# Isosteric heat of a surface with several kinds of site

A surface has $M$ adsorption sites in classes $i$, with fixed fractions $w_i>0$ and $\sum_i w_i=1$. A site holds at most one molecule, and adsorbed molecules do not interact. All classes are in equilibrium with one ideal gas at pressure $p$ and temperature $T$.

**Conventions.** The occupation of class $i$ is $\theta_i$, and the total coverage is $\Theta=\sum_i w_i\theta_i$, the occupied share of all sites. Heats are per molecule and positive when adsorption releases heat. The isosteric heat is defined by

$$q_{\rm st}=kT^2\left(\frac{\partial \ln p}{\partial T}\right)_{\Theta},$$

where $k$ is Boltzmann's constant and the logarithm refers to $p$ divided by a fixed unit of pressure.

## Problem 1: the heat of a single class

Gas molecules strike a site of area $A$ and stick if it is empty. A molecule in class $i$ desorbs at the rate $\nu e^{-E_i/kT}$. Take $A$, $\nu$ and $E_i$ as independent of temperature. Find $\theta_i$ and the isosteric heat $q_i$ of this class alone.

**Solution.** Kinetic theory gives the rate of impacts on one site as $pA/\sqrt{2\pi mkT}$, with $m$ the molecular mass. By detailed balance, each class balances its own exchange with the gas:

$$\frac{pA}{\sqrt{2\pi mkT}}\,(1-\theta_i)=\nu e^{-E_i/kT}\,\theta_i .$$

Solving for $\theta_i$ gives the Langmuir isotherm

$$\theta_i=\frac{K_ip}{1+K_ip},\qquad K_i=\frac{A}{\nu\sqrt{2\pi mkT}}\,e^{E_i/kT}.$$

Fixed $\theta_i$ means fixed $K_ip$, so $d\ln p=-d\ln K_i$ and

$$q_i=-kT^2\,\frac{d\ln K_i}{dT}=E_i+\tfrac12kT .$$

The term $\tfrac12kT$ comes from the factor $T^{-1/2}$ in $K_i$. The heat $q_i$ therefore differs from the desorption energy $E_i$.

## Problem 2: response and fluctuation

Show that the response of $\theta_i$ to $\ln p$ at fixed $T$ equals the variance of the occupation of one site. Then find the variance of the total number $N$ of adsorbed molecules.

**Solution.** Differentiating the isotherm gives

$$\left(\frac{\partial\theta_i}{\partial\ln p}\right)_T=\frac{K_ip}{(1+K_ip)^2}=\theta_i(1-\theta_i).$$

The occupation $n$ of a site is 0 or 1, so $n^2=n$. Its variance is

$$\langle n^2\rangle-\langle n\rangle^2=\theta_i-\theta_i^2=\theta_i(1-\theta_i),$$

which is the same expression. The sites are independent, so their variances add:

$$\operatorname{Var}N=M\sum_i a_i,\qquad a_i=w_i\theta_i(1-\theta_i).$$

The quantity $a_i$ is thus the contribution of class $i$ to the number fluctuations, per site of the whole surface.

## Problem 3: the isosteric heat of the whole surface

Let both $T$ and $p$ change while $\Theta$ stays fixed. Express $q_{\rm st}$ through the $q_i$.

**Solution.** Each $\theta_i$ depends on $T$ and $p$ through the product $K_ip$. Problem 2 then gives $d\theta_i=\theta_i(1-\theta_i)\,d\ln(K_ip)$. With $d\ln K_i=-q_i\,dT/(kT^2)$ from Problem 1, the condition of fixed coverage reads

$$0=d\Theta=\sum_i a_i\left(d\ln p-\frac{q_i}{kT^2}\,dT\right).$$

Solving for $d\ln p/dT$ and multiplying by $kT^2$ gives

$$\boxed{\,q_{\rm st}=\frac{\sum_i w_i\theta_i(1-\theta_i)\,q_i}{\sum_i w_i\theta_i(1-\theta_i)}\,}$$

The isosteric heat is the mean of the class heats, each weighted by its class's share in the variance of $N$. This step used $q_i=-kT^2\,d\ln K_i/dT$ and no other property of $K_i(T)$.

## Problem 4: reading the weights

(a) Does a half-filled class dominate the mean? (b) How does $q_{\rm st}$ differ from the average heat of the molecules already adsorbed,

$$\bar q=\frac{\sum_i w_i\theta_iq_i}{\Theta}\;?$$

**Solution.** (a) From

$$\theta_i(1-\theta_i)=\tfrac14-\left(\theta_i-\tfrac12\right)^2$$

the weight *per site* is largest at half filling. The weight of a *class* also contains $w_i$. Take $w_1=1/5$ with $\theta_1=1/2$, and $w_2=4/5$ with $\theta_2=1/4$. Then $a_1=1/20$ and $a_2=3/20$, so the half-filled class has the smaller weight. Half filling guarantees the larger weight between two classes if their fractions are equal and the other class is not half filled.

(b) At fixed $T$ the $q_i$ are constants, and a change of pressure gives $d\theta_i=\theta_i(1-\theta_i)\,d\ln p$. Hence

$$\left(\frac{\partial(\Theta\bar q)}{\partial\Theta}\right)_T=\frac{\sum_i a_iq_i}{\sum_i a_i}=q_{\rm st}.$$

The average $\bar q$ counts all adsorbed molecules, whereas $q_{\rm st}$ belongs to the next small increase in coverage. A full class adds to $\bar q$ but has no weight in $q_{\rm st}$.

## Problem 5: CO on steps and terraces of a Pt film

Model the film by two classes, steps (s) and terraces (t), with the rates of Problem 1. The temperature is 500 K and the mass of CO is 28.01 amu. The following parameters are assumed:

| Assumed parameter | Value |
|---|---|
| step fraction $w_s$ | 0.1 |
| desorption energy at steps $E_s$ | 1.6 eV |
| desorption energy on terraces $E_t$ | 1.3 eV |
| site area $A$, both classes | 0.07 nm² |
| rate prefactor $\nu$, both classes | 1 × 10¹³ s⁻¹ |

Find $q_{\rm st}$ at several coverages, and check the weighted mean against the definition of $q_{\rm st}$.

**Solution.** *Class heats.* Problem 1 gives $q_s=$ 1.622 eV and $q_t=$ 1.322 eV.

*Pressure at given coverage.* Set $y=K_tp$ and $r=K_s/K_t$. The prefactors are equal, so $r=e^{(E_s-E_t)/kT}$, which is 1060 here. The occupations are

$$\theta_s=\frac{ry}{1+ry},\qquad \theta_t=\frac{y}{1+y}.$$

Inserting them in $\Theta=w_s\theta_s+w_t\theta_t$ and clearing the denominators gives

$$(1-\Theta)\,r\,y^2+b\,y-\Theta=0,\qquad b=(w_s-\Theta)\,r+w_t-\Theta .$$

For $0<\Theta<1$ the product of the two roots is negative, so one root is positive:

$$y=\frac{-b+\sqrt{b^2+4(1-\Theta)\,r\,\Theta}}{2(1-\Theta)\,r}.$$

The pressure is $p=y/K_t$, with $K_t=$ 1980 Pa⁻¹.

*Heats.* Let $f_s=a_s/(a_s+a_t)$ be the step share of the weight. Then $q_{\rm st}=q_t+f_s(q_s-q_t)$, and the model gives:

| $\Theta$ | $p$ (Pa) | $\theta_s$ | $\theta_t$ | $f_s$ | $q_{\rm st}$ (eV) | $\bar q$ (eV) |
|---|---|---|---|---|---|---|
| 0.05 | 4.63 × 10⁻⁷ | 0.492 | 9.15 × 10⁻⁴ | 0.968 | 1.612 | 1.617 |
| 0.1 | 4.98 × 10⁻⁶ | 0.912 | 0.00975 | 0.480 | 1.465 | 1.595 |
| 0.2 | 6.37 × 10⁻⁵ | 0.993 | 0.112 | 0.00820 | 1.324 | 1.470 |
| 0.5 | 4.05 × 10⁻⁴ | 0.999 | 0.445 | 5.31 × 10⁻⁴ | 1.322 | 1.381 |

*Check against the definition.* Write $\ln p=\ln y-\ln K_t$ and differentiate with respect to $T$ at fixed $\Theta$, with $y$ taken from the root above. At $\Theta=w_s$ this gives $kT^2(\partial\ln p/\partial T)_\Theta=$ 1.465 eV, in agreement with the weighted mean in the second row.

*The crossover.* At $\Theta=w_s$ there are as many molecules on terraces as there are empty step sites: $w_t\theta_t=w_s(1-\theta_s)$. The ratio of the weights is then

$$\frac{a_s}{a_t}=\frac{w_s(1-\theta_s)\,\theta_s}{w_t\theta_t(1-\theta_t)}=\frac{\theta_s}{1-\theta_t}.$$

This ratio is 0.921 in the model. Neither class is near half filling, yet both carry similar weight, and $q_{\rm st}$ lies close to the midpoint of $q_s$ and $q_t$.

*Past the crossover.* At $\Theta=$ 0.5 the steps hold a fraction 0.200 of the adsorbed molecules but carry a share of 5.31 × 10⁻⁴ of the weight. The isosteric heat is therefore close to the terrace value, while $\bar q$ still contains the heat of the filled steps. In this model, the fall of $q_{\rm st}$ with coverage comes from the order in which the classes fill, since the adsorbed molecules do not interact.

The plot below shows $q_{\rm st}$ and $\bar q$ against coverage at 500 K, with the step fraction fixed at 0.1 and the other assumed parameters as listed above. The isosteric heat drops steeply around $\Theta=w_s$ and then stays close to the terrace value, while $\bar q$ falls much more gradually.

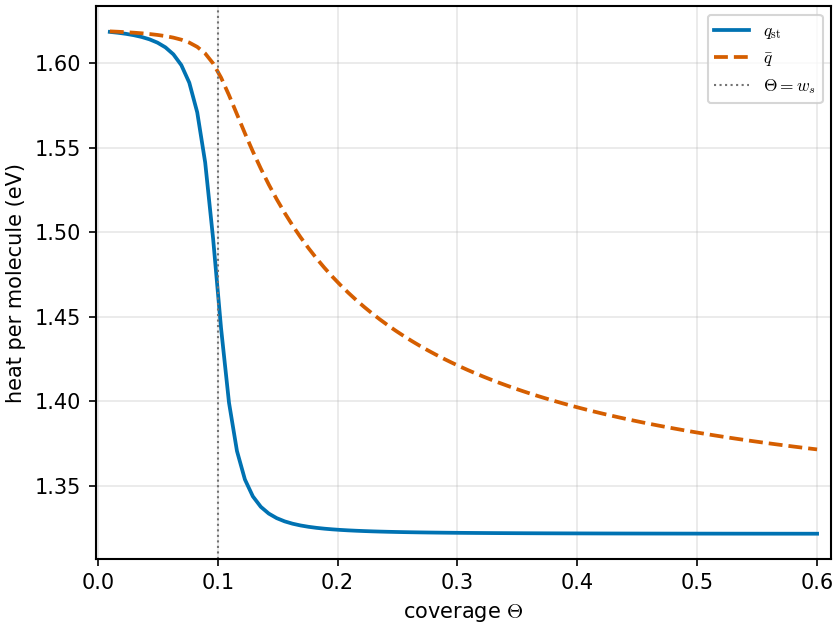

